Median of the damage-weighted Rutherford recoil spectrum: a wrong attempt and its repair

My first attempt at this median, written out in section 2, is wrong. It sets the largest recoil energy equal to the ion energy and so leaves out the mass-transfer factor. I label its faulty equations with W and its faulty quantities with the suffix _w. Equations with a plain number hold under the premises of section 1.

1. Question and premises

A Li⁺ ion of kinetic energy E = 3 MeV passes through silicon and sets target atoms in motion. I call a struck atom a primary recoil and write T for the kinetic energy it receives. I want the recoil energy Tmed that splits the damage in two, so that half comes from primary recoils below Tmed and half from those above it.

I work with four premises.

(a) Each collision is an elastic two-body collision in classical, nonrelativistic mechanics. The target atom is free and at rest beforehand. Energies refer to the laboratory frame unless I say otherwise. The ion is lithium-7, of mass M1 = 7.016 amu, and I give all target atoms the mass M2 = 28.085 amu.

(b) The partners repel each other through the unscreened Coulomb potential k/r, where r is their separation and k = Z1 Z2 e²/(4πε₀) in SI units. Here Z1 = 3 and Z2 = 14 are the nuclear charge numbers, so the charge state of the incoming ion does not enter, and k = 60.5 eV nm. Impact parameters are spread uniformly over the plane normal to the beam.

(c) The ion has the same energy E at each collision. The spectrum is therefore that of one point on the ion's path, with no average over the slowing down.

(d) A recoil with T below a threshold Ed does no damage. A recoil with T ≥ Ed does the damage κT, where κ is a constant and the whole of T counts. I take an assumed threshold Ed = 15 eV. It is a parameter of the model, and the numbers that depend on it belong to this model of a silicon target and not to the real material.

Let dσ/dT be the cross section per unit recoil energy, and let Tmax be the largest recoil energy. By (d), the damage done by recoils up to the energy T is proportional to the energy-weighted cross section

S(T) = ∫ from Ed to T of T′ (dσ/dT′) dT′.  (1)

I write Stot for S(Tmax). A layer with N atoms per unit area then receives the damage κ N Stot per ion. The share of that damage which comes from recoils below T is

F(T) = S(T)/Stot,  (2)

from which κ and N have cancelled. The median is defined by F(Tmed) = 1/2.

Under (a) and (b) the spectrum follows Rutherford's law, which I derive from the deflection angle in section 5:

dσ/dT = A/T², with A = π k² M1/(M2 E).  (3)

In the present setting A = 9.57 × 10⁻¹⁸ eV cm².

2. The wrong attempt

The integral (1) needs an upper end. I argue that the ion cannot hand over more energy than it has and that a head-on collision hands over the most, and from this I conclude, wrongly,

Tmax = E.  (W1)

Next I weight the spectrum. The factor T′ from the damage cancels one power of T′ in (3) and leaves the integrand A/T′, so

S(T) = A ln(T/Ed).  (4)

With the upper end (W1) the total is

Stot_w = A L_w, with L_w = ln(E/Ed).  (W2)

The numbers are L_w = 12.21 and Stot_w = 1.17 × 10⁻¹⁶ eV cm². Dividing (4) by (W2) removes A:

F_w(T) = ln(T/Ed)/ln(E/Ed).  (W3)

I set this equal to 1/2. Then ln(T/Ed) is half of ln(E/Ed), so T/Ed is the square root of E/Ed, and

Tmed_w = √(Ed E) = 6.71 keV.  (W4, wrong)

This answer survives the first checks I can put to it. It has the dimension of an energy and lies between Ed and E. The function F_w is 0 at Ed, rises steadily and reaches 1 at E. But the same statements hold with any energy above Ed put in place of E, because I normalised the function with the same upper end at which I then tested it. These checks say nothing about whether the upper end is the right one.

3. The symptom

The masses are missing from (W4). They stood in the prefactor A, which cancelled, and they entered nowhere else. According to (W4), then, the median would stay put if I made the target atom as heavy as I pleased.

I test this against momentum conservation, treating M2 for the moment as a free parameter. Let P = √(2 M1 E) be the magnitude of the ion's momentum before the collision, P₁ its magnitude afterwards, and q = √(2 M2 T) the magnitude of the recoil's momentum. The ion loses energy, so P₁ ≤ P. The recoil momentum is the vector difference of the two ion momenta, so the triangle inequality gives q ≤ P + P₁ ≤ 2P. Therefore

T = q²/(2 M2) ≤ 4 (M1/M2) E.  (5)

The right side tends to zero as M2 grows at fixed M1 and E. Once M2 exceeds 4 M1 √(E/Ed), it lies below √(Ed E). The attempt then places half of the damage above an energy that no recoil can reach, which is a contradiction.

The fault also shows with the masses of lithium and silicon. At the top of my spectrum the recoil has T = E, so the ion is left at rest and the recoil has to carry the momentum P. A silicon atom of energy E, however, has

q/P = √(M2/M1) = 2.00.

The collision at the top of my spectrum would end with more momentum than it began with.

To find how much of the spectrum is affected, I ask in which direction a recoil of energy T leaves. Let φ be the laboratory angle between the recoil and the incoming beam. Conservation of momentum and of energy read

P₁² = P² + q² − 2 P q cos φ,

P²/(2 M1) = P₁²/(2 M1) + q²/(2 M2).

I insert the first equation in the second and multiply by 2 M1. The terms P² cancel and leave q² (1 + M1/M2) = 2 P q cos φ. For a nonzero transfer this gives

q = 2 P cos φ · M2/(M1 + M2).  (6)

Expressing q and P through T and E, I obtain

cos φ = [(M1 + M2)/(2 √(M1 M2))] √(T/E).  (7)

For lithium on silicon at T = E, equation (7) demands cos φ = 1.25. A cosine greater than 1 belongs to no direction, and this is the symptom that settles the matter. The right side of (7) passes through 1 at T = 1.92 MeV. The whole stretch of my spectrum from there up to 3 MeV consists of collisions that cannot take place.

4. The faulty line

The faulty line is (W1). Energy conservation gives the inequality T ≤ E, and I turned this bound into an equality without asking whether momentum conservation lets a collision reach it. The integration in (4) is sound for T up to the true upper end. Equations (W2), (W3) and (W4) follow correctly from (W1) and inherit its error.

The true upper end comes from (7) with cos φ = 1, which is the head-on collision:

Tmax = γE, with γ = 4 M1 M2/(M1 + M2)².  (8)

The quantity γ is the mass-transfer factor. Subtracting it from 1 gives

1 − γ = [(M1 − M2)/(M1 + M2)]²,  (9)

so γ = 1 for equal masses and γ < 1 for unequal ones. In writing (W1) I had in effect given the ion the mass of the target atom. For a heavy target γE approaches 4 (M1/M2) E, in agreement with the bound (5).

For lithium on silicon γ = 0.6397 and Tmax = 1.92 MeV. By (6), the ion's momentum along the beam after a head-on collision is P − q = P (M1 − M2)/(M1 + M2). This is negative, so the lithium ion bounces back, with 0.600 of its initial speed. It keeps the energy (1 − γ)E = 1.08 MeV, which my attempt had handed to the silicon atom.

5. The mended derivation

I now derive the spectrum and its upper end together, so that the end does not have to be supplied by a separate argument.

Let v be the initial speed of the ion. The centre of mass moves at the speed u = v M1/(M1 + M2), and in its frame the target atom approaches with the same speed u. An elastic collision turns the target's velocity through the centre-of-mass scattering angle θ without changing its magnitude. The change of velocity therefore has the magnitude 2u sin(θ/2). This change is the same in the laboratory, where the atom started from rest, so

T = 2 M2 u² sin²(θ/2) = γE sin²(θ/2).  (10)

The largest value, at θ = π, is γE. This reproduces (8) by a second route.

The kinetic energy in the centre-of-mass frame is Ec = E M2/(M1 + M2) = 2.40 MeV. The distance of closest approach in a head-on collision is b = k/Ec = 0.0252 pm. For the potential of premise (b), Rutherford's deflection formula relates θ to the impact parameter p:

tan(θ/2) = b/(2p).  (11)

Since sin²(θ/2) = tan²(θ/2)/[1 + tan²(θ/2)], equations (10) and (11) combine to

T(p) = Tmax/(1 + 4p²/b²).  (12)

The transfer falls steadily from Tmax as p grows. The collisions that transfer more than T are thus those inside a disc of area

πp² = (π b²/4) (Tmax/T − 1).

The cross section per unit energy is minus the derivative of this area with respect to T:

dσ/dT = π b² Tmax/(4T²) for T ≤ Tmax,  (13)

and it is zero above Tmax. Inserting b = k (M1 + M2)/(M2 E) and Tmax = γE turns π b² Tmax/4 into π k² M1/(M2 E). This is the constant A, so (3) is confirmed, now with its range attached.

Provided Tmax > Ed, equation (4) holds from Ed to Tmax and the total is Stot = A L, with L = ln(Tmax/Ed). The weighted cumulative spectrum is

F(T) = ln(T/Ed)/ln(Tmax/Ed) for Ed ≤ T ≤ Tmax.  (14)

Setting F = 1/2 gives T/Ed = √(Tmax/Ed), that is,

Tmed = √(Ed Tmax) = √(γ Ed E).  (15)

For the lithium ion L = 11.76, Stot = 1.13 × 10⁻¹⁶ eV cm², and the median is

Tmed = 5.37 keV.

Equation (14) says that the damage is spread uniformly in ln T. Each factor of ten in recoil energy within the range supplies the share (ln 10)/L = 19.6 % of it, and the median is the midpoint of the range on a logarithmic axis. More generally, the energy Tf below which the fraction f of the damage is made follows from F(Tf) = f:

Tf = Ed (Tmax/Ed)^f.  (16)

I check (15) by summing over impact parameters, where the closest collision is p = 0 and no upper energy has to be chosen. By (12), the energy-weighted cross section of the collisions inside the radius p is

∫ from 0 to p of T(p′) 2πp′ dp′ = A ln(1 + 4p²/b²).  (17)

Damage stops at the radius pd where T(pd) = Ed, which means 1 + 4pd²/b² = Tmax/Ed and gives pd = 4.51 pm. At this radius (17) equals A L, the same total as before. Half of the total is reached where 1 + 4p²/b² = √(Tmax/Ed), at p = 0.238 pm. Equation (12) assigns to this radius the transfer √(Ed Tmax), which is (15).

The symptom has gone as well. At the top of the mended spectrum (7) gives cos φ = 1. The median (15) depends on the masses through γ, and as the geometric mean of Ed and Tmax it stays below Tmax whenever Tmax > Ed. If I let M2 grow until Tmax comes down to Ed, the total A L goes to zero and the median goes to Ed.

For the error estimate I also need the unweighted count. Integrating (3) from Ed to Tmax gives the cross section for making a damaging recoil,

σd = A (1/Ed − 1/Tmax) = 6.38 × 10⁻¹⁹ cm².  (18)

Half of these recoils lie below the energy at which 1/T is the average of 1/Ed and 1/Tmax. That energy is 2 Ed Tmax/(Ed + Tmax) = 30.0 eV. The fraction of them that lies above the damage median is

(1/Tmed − 1/Tmax)/(1/Ed − 1/Tmax) = 1/(1 + √(Tmax/Ed)).

In the model, 0.279 % of the damaging primary recoils thus make half of the damage.

6. The size of the error

Dividing (W4) by (15) cancels both Ed and E:

Tmed_w/Tmed = 1/√γ = (M1 + M2)/(2 √(M1 M2)).  (19)

For lithium on silicon this factor is 1.25. The wrong median, 6.71 keV, exceeds the right one, 5.37 keV, by 1.34 keV, or 25.0 %. The factor (19) is the same expression as the impossible cosine that (7) gave at T = E.

The logarithmic axis shows where the square root comes from. The slip lengthens the range of ln T at its upper end by L_w − L = ln(1/γ) = 0.447. The midpoint moves up by half of that, whatever the length of the range, and exponentiating the shift gives 1/√γ.

By (16), the energy belonging to the damage fraction f is too high by the factor γ^(−f), so the relative error grows toward the top of the spectrum:

f = 1/4: right 0.284 keV, wrong 0.317 keV, factor 1.12
f = 1/2: right 5.37 keV, wrong 6.71 keV, factor 1.25
f = 3/4: right 101 keV, wrong 142 keV, factor 1.40
f = 1: right 1.92 MeV, wrong 3 MeV, factor 1.56

The total damage has a smaller relative error than the median, because the upper end enters it through a logarithm:

Stot_w/Stot = L_w/L = 1 + ln(1/γ)/L.  (20)

The excess is 3.80 %. Put another way, the attempt credits the share 1 − L/L_w = 3.66 % of its damage to recoils that cannot occur. If I insert the wrong median in the right cumulative spectrum (14), I get F(Tmed_w) = L_w/(2L), so that 51.9 % of the damage lies below the energy that I had taken for the halfway point.

The count of damaging recoils has a smaller relative error still. Replacing Tmax by E in (18), with A unchanged, raises σd by the fraction

(1/Tmax − 1/E)/(1/Ed − 1/Tmax) = (1 − γ) Ed/(Tmax − Ed) = 2.8 × 10⁻⁶.  (21)

A comparison of recoil counts would need this relative precision to reveal a slip that moves the damage median by 25.0 %. The spurious recoils are few, but each of them carries a weight T of at least Tmax.

Equations (20) and (21) rest on my having taken A from (3), where the masses stand explicitly. Had I put (W1) into the prefactor π b² Tmax/4 of (13) as well, with b unchanged, A would have been too large by 1/γ. The total damage would then have been too large by the factor L_w/(γL) = 1.62. The wrong median would still have been (W4), since the prefactor cancels in (2).

The assumed threshold affects the two medians but leaves their ratio alone. With an assumed Ed = 10 eV the right and wrong medians are 4.38 keV and 5.48 keV. With an assumed Ed = 40 eV they are 8.76 keV and 11.0 keV. The slip can, however, be absorbed into the threshold, because (15) contains γ and Ed as a product. If I adjusted the threshold in (W4) until it returned the right median, I would find γEd = 9.60 eV in place of 15 eV, too low by 36.0 %.

Finally, (19) is the arithmetic mean of the two masses divided by their geometric mean. It is therefore at least 1, and it is unchanged when the masses are exchanged: the slip overestimates the median for ions lighter than the target and for heavier ones alike. On the same target the factor is 2.73 for hydrogen (1.008 amu), 1.11 for boron-11 (11.009 amu) and 1.12 for arsenic (74.922 amu). For an ion of the target's own mass it is 1, so a trial with silicon on silicon would have let (W1) pass.

The right median (15) touches the flat line of the wrong one (W4) only at its peak, where M1 = M2, and falls below it for lighter and heavier ions alike. I plot both against the ion mass on a logarithmic axis, holding fixed E = 3 MeV, M2 = 28.085 amu and the assumed Ed = 15 eV. At lithium-7 the gap between them is the error of 1.34 keV found above.

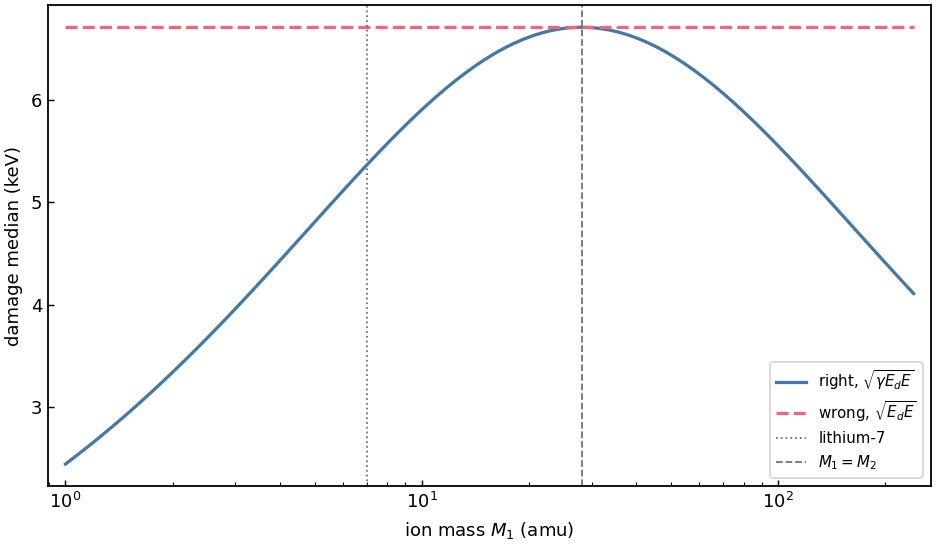

Under premises (a) to (d), and for γE > Ed, half of the damage comes from primary recoils below √(γ Ed E). For 3 MeV Li⁺ in the model silicon target with the assumed threshold of 15 eV, that energy is 5.37 keV.